# Speed of a viscous bonding front: solution key

**Problem.** A thin elastic wafer bonds to a rigid flat wafer. A straight front advances at constant speed $V$ and pushes gas of viscosity $\mu$ out of the closing gap. The adhesion work per bonded area is $W$, the bending stiffness per unit width is $D$, and the gap scale is $H$.

(a) Find the equation for the gap profile. (b) Find the energy balance. (c) Derive the scaling law for $V$. (d) Find its numerical factor for a power-law profile. (e) Evaluate $V$ for thinned silicon in helium.

## Premises and conventions

The coordinate along the lower wafer is $X$. The front moves towards $+X$, and $x=X-Vt$ travels with it. The gap is $h(x)$, primes denote $d/dx$, and $p$ is the gas pressure in excess of the ambient pressure $p_a$. Forces, energies and powers are taken per unit width along the front.

1. The upper wafer is a thin plate with small slope, without tension, weight or inertia. The lower wafer is rigid.
2. The gas film is thin and isothermal, with constant viscosity, no inertia and no slip at the walls. Pressure and density do not vary across the gap.
3. The motion is steady in $x$, and no gas passes into the bonded area.
4. Adhesion acts in an inner zone $h<H$, where no viscous loss is counted. The section $h=H$ lies at $x=x_c$, and the outer zone is $x>x_c$.
5. No power is supplied from far ahead of the front.
6. For part (d), the outer gap is a power of the distance from a virtual tip at $x=0$.

## (a) Gap profile

**Plate.** The excess pressure is the net upward load on the plate, so bending equilibrium gives

$$D\,h''''=p .\tag{1}$$

**Gas flux.** Let $z$ run from the lower wall to the upper wall, and let $u$ be the gas velocity along $X$. The film equation is $\mu\,\partial^2u/\partial z^2=p'$. With $u=0$ at $z=0$ and $z=h$,

$$u=\frac{p'}{2\mu}\,z(z-h),\qquad q=\int_0^h u\,dz=-\frac{h^3}{12\mu}\,p' .\tag{2}$$

**Mass balance.** With gas density $\rho$, conservation of mass reads

$$\frac{\partial(\rho h)}{\partial t}+\frac{\partial(\rho q)}{\partial X}=0 .$$

In steady motion $\partial/\partial t=-V\,d/dx$ and $\partial/\partial X=d/dx$. Therefore $\rho(q-Vh)$ is constant in $x$. This quantity is the mass flux relative to the moving front, and it vanishes because no gas passes into the bonded area. Hence

$$q=Vh .\tag{3}$$

The density has cancelled, so (3) holds for a compressible gas as well. The mean gas velocity $q/h$ equals $V$ at every $x$.

Equations (2) and (3) give the pressure gradient

$$p'=-\frac{12\mu V}{h^2} .\tag{4}$$

The pressure falls in the direction of motion, as is required to drive gas forward. Differentiating (1) and inserting (4) gives the profile equation

$$\boxed{D\,h^{(5)}=-\frac{12\mu V}{h^2}}\tag{5}$$

## (b) Energy balance

Consider the part of the plate and gas ahead of a section that travels with the front. Four contributions determine the power that crosses this section in the forward direction.

- **Moment.** The plate behind the section exerts the moment $-Dh''$ on the plate ahead. The slope there changes at the rate $\partial h'/\partial t=-Vh''$. The power is $VDh''^2$.
- **Shear force.** The plate behind exerts the upward force $Dh'''$. The plate rises at the rate $\partial h/\partial t=-Vh'$. The power is $-VDh'h'''$.
- **Bending energy left behind.** The moving section passes over bent plate with energy $Dh''^2/2$ per area. The part ahead loses energy at the rate $VDh''^2/2$.
- **Gas pressure.** The excess pressure pushes a gas column of height $h$ forward at mean speed $V$. The power is $Vph$.

The ambient pressure contributes nothing in total. Between sections with gaps $h_c$ and $h_1$, its work rates at the rear gas section, on the top face and at the front gas section add up to

$$p_aV\left[h_c+(h_1-h_c)-h_1\right]=0 .$$

The net power is therefore $VG$, with

$$G=\tfrac12Dh''^2-Dh'h'''+ph .\tag{6}$$

Differentiation of (6) gives

$$G'=Dh''h'''-Dh''h'''-Dh'h''''+p'h+ph' .$$

The first two terms cancel. The third and fifth cancel by (1). With (4),

$$G'=p'h=-\frac{12\mu V}{h} .\tag{7}$$

This decrease of $G$ is the viscous loss. By (2) and (3) the velocity profile is $u=6Vz(h-z)/h^2$, and the dissipation per area is

$$\mu\int_0^h\left(\frac{\partial u}{\partial z}\right)^2dz=\frac{12\mu V^2}{h}=-VG' .$$

In the inner zone adhesion supplies the power $WV$. The zone is steady and has no counted loss, and the bonded plate behind it is flat and at rest. The whole power $WV$ therefore crosses the section $x_c$, so $G(x_c)=W$. Premise 5 gives $G\to0$ far ahead. Integration of (7) over the outer zone yields

$$\boxed{W=12\mu V\int_{x_c}^{\infty}\frac{dx}{h}}\tag{8}$$

## (c) Scaling law

Measure the gap in units of $H$ and the distance in units of a length $L$:

$$h=H\,f(\xi),\qquad x=L\,\xi,\qquad L=\left(\frac{DH^2}{W}\right)^{1/4}.\tag{9}$$

This choice of $L$ makes the bending energy scale $DH^2/L^4$ equal to $W$.

Inserting (9) in (5) gives

$$f^{(5)}=-\frac{\Lambda}{f^2},\qquad \Lambda=\frac{12\mu VL^5}{DH^3}.\tag{10}$$

Inserting (9) in (8) gives

$$1=\frac{12\mu VL}{WH}\int_{\xi_c}^\infty\frac{d\xi}{f},\qquad f(\xi_c)=1 .$$

Since $L^4=DH^2/W$, the prefactor of the integral is again $\Lambda$:

$$\frac{12\mu VL}{WH}=\frac{12\mu VL}{H}\,\frac{L^4}{DH^2}=\Lambda .$$

The energy balance thus becomes

$$\Lambda=\left[\int_{\xi_c}^{\infty}\frac{d\xi}{f(\xi)}\right]^{-1}.\tag{11}$$

Equations (10) and (11) contain no material parameter. If the remaining conditions on $f$ are also free of parameters, $\Lambda$ is a pure number set by the gap profile.

Solving the definition of $\Lambda$ for the speed gives

$$V=\Lambda\,\frac{DH^3}{12\mu L^5}
=\Lambda\,\frac{DH^3}{12\mu}\left(\frac{W}{DH^2}\right)^{5/4}.$$

The power of $D$ is $1-5/4=-1/4$, and the power of $H$ is $3-5/2=1/2$. Hence

$$\boxed{V=\Lambda\,\frac{W^{5/4}H^{1/2}}{12\,\mu\,D^{1/4}}}\tag{12}$$

**Dimensions.** The units of $W$, $H$, $D$ and $\mu$ are N/m, m, N m and N s/m². The numerator divided by $D^{1/4}$ has the unit N/m, since the powers of N add to $5/4-1/4=1$ and those of m to $-5/4+1/2-1/4=-1$. Division by the unit of $\mu$ leaves m/s.

## (d) Numerical factor

By premise 6, set $f=C\xi^n$ with $C>0$. The left side of (10) varies as $\xi^{n-5}$ and the right side as $\xi^{-2n}$. Equality at all $\xi$ requires $n-5=-2n$, so $n=5/3$.

The fifth derivative brings down the factor

$$\frac53\cdot\frac23\cdot\left(-\frac13\right)\left(-\frac43\right)\left(-\frac73\right)=-\beta,
\qquad \beta=\frac{5\cdot2\cdot4\cdot7}{3^5}.$$

Its negative sign agrees with (10). Comparison of the coefficients gives $\beta C=\Lambda/C^2$, or

$$C=\left(\frac{\Lambda}{\beta}\right)^{1/3}.\tag{13}$$

The condition $f(\xi_c)=1$ places the section at

$$\xi_c=C^{-3/5}=\left(\frac{\beta}{\Lambda}\right)^{1/5}.\tag{14}$$

The integral in (11) converges and equals

$$\int_{\xi_c}^{\infty}\frac{d\xi}{C\xi^{5/3}}
=\frac{3}{2C}\,\xi_c^{-2/3}
=\frac32\,C^{-3/5}
=\frac32\left(\frac{\beta}{\Lambda}\right)^{1/5}.$$

Equation (11) now reads

$$\frac32\,\beta^{1/5}\Lambda^{4/5}=1 .$$

Raising this to the power 5 and solving for $\Lambda^4$ gives

$$\Lambda^4=\frac{2^5}{3^5\beta}=\frac{2^5}{5\cdot2\cdot4\cdot7}=\frac{4}{35}.$$

The factor is $\Lambda=(4/35)^{1/4}$, which is 0.581. The speed for the power-law profile is

$$\boxed{V=\left(\frac{4}{35}\right)^{1/4}\frac{W^{5/4}H^{1/2}}{12\,\mu\,D^{1/4}}}\tag{15}$$

**Check of the far end.** For $h\propto x^{5/3}$, each of the three terms in (6) varies as $x^{-2/3}$. Thus $G\to0$ far ahead, in agreement with premise 5.

**Check of the power at the section.** The three terms in (6) are in the ratio $5:5:4$. The bending term and the shear term each carry $5/14$ of $W$, and the gas pressure carries $4/14$. Their sum is $W$.

## (e) Thinned silicon in helium

**Bending stiffness.** Take a (001) silicon wafer of thickness $d$, and let the front advance along [100]. A straight front leaves the strain along its own direction at zero. The wafer faces are free, so the normal stress across the thickness vanishes:

$$C_{12}\varepsilon_x+C_{11}\varepsilon_z=0 .$$

With $\varepsilon_z=-(C_{12}/C_{11})\varepsilon_x$, the stress along [100] is

$$\sigma_x=C_{11}\varepsilon_x+C_{12}\varepsilon_z=B\,\varepsilon_x,\qquad B=C_{11}-\frac{C_{12}^2}{C_{11}} .$$

At a distance $\zeta$ from the mid-plane the bending strain has magnitude $|\zeta h''|$. The moment per unit curvature is

$$D=\int_{-d/2}^{d/2}B\,\zeta^2\,d\zeta=\frac{Bd^3}{12}.\tag{16}$$

The compiled values for silicon (Oses 2018) are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa. They give $B=$ 141 GPa. For $d=$ 100 µm, equation (16) gives $D=$ 0.0117 N m.

**Model parameters.** The assumed adhesion work is $W=$ 0.02 J/m², the assumed gap scale is $H=$ 3 µm, and the assumed helium viscosity is $\mu=$ 2 × 10⁻⁵ Pa s. The gas is at 300 K and an ambient pressure of 1 atm.

**Results.** Equations (9), (14) and (15) give:

| Quantity | Value |
|---|---|
| Length scale $L$ | 1.52 mm |
| Section position $x_c=\xi_cL$ | 1.74 mm |
| Speed scale $V/\Lambda$ | 165 mm/s |
| Front speed $V$ | 95.9 mm/s |

**Consistency at the section.** The slope there is $h'=5H/(3x_c)$, which is 0.00288 and below one hundredth. The distance $x_c$ is more than ten times the wafer thickness. From (1), the excess pressure is

$$p(x_c)=\frac53\cdot\frac23\cdot\frac13\cdot\frac43\,\frac{DH}{x_c^4},$$

which is 1.90 kPa.

For a helium atom of mass $m=$ 4.0026 amu, define the mean free path at ambient pressure from the viscosity by

$$\lambda=\frac{\mu}{p_a}\sqrt{\frac{\pi k_BT}{2m}} .$$

It is 195 nm, less than one tenth of $H$. The gap in the outer zone is at least $H$, and $p>0$ there, so this ratio is not exceeded anywhere in that zone.

**Effect of thinning.** By (15) and (16), $V\propto d^{-3/4}$ at fixed $W$, $H$ and $\mu$. The model front in the 100 µm wafer is faster than that in a 775 µm wafer by the factor 4.64.

The front speed $V$ from (15) and (16) is plotted against the silicon wafer thickness $d$ for assumed adhesion works of 0.02, 0.01 and 0.005 J/m², with $H=$ 3 µm and $\mu=$ 2 × 10⁻⁵ Pa s held fixed. Each curve falls most steeply at the thin end, and at every thickness the front is faster for the larger adhesion work.

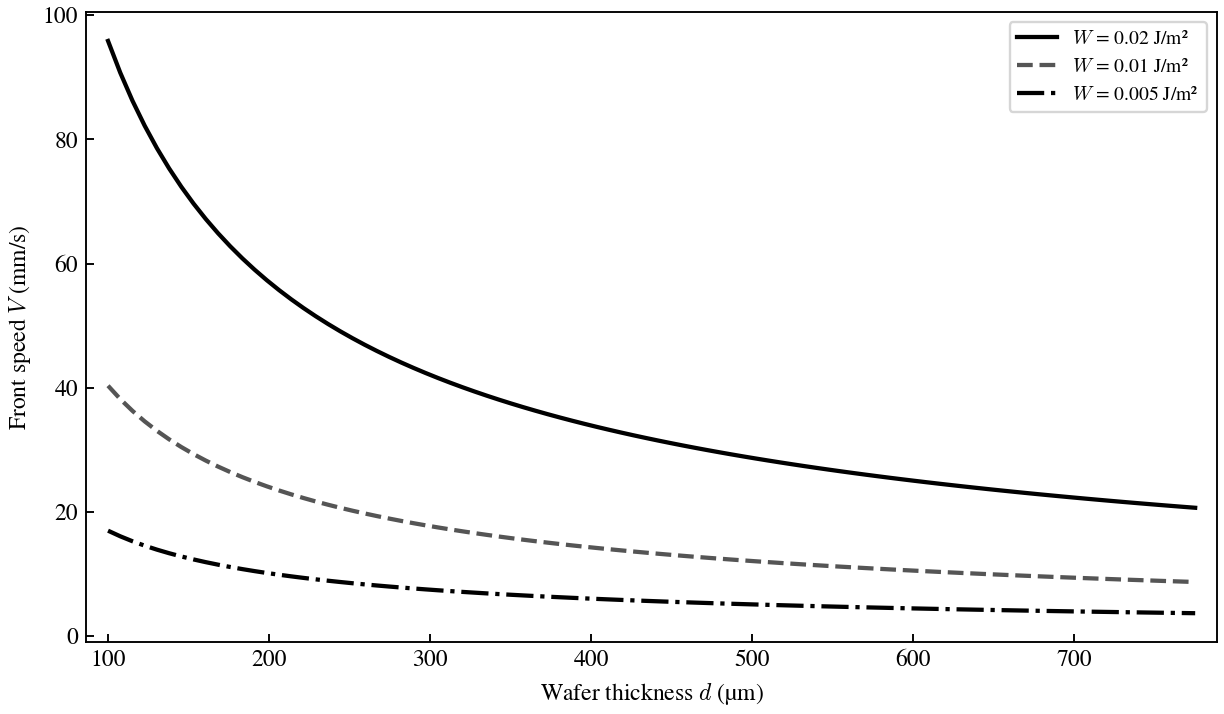

**Answer:** with the assumed parameters, the model bonding front advances at 95.9 mm/s.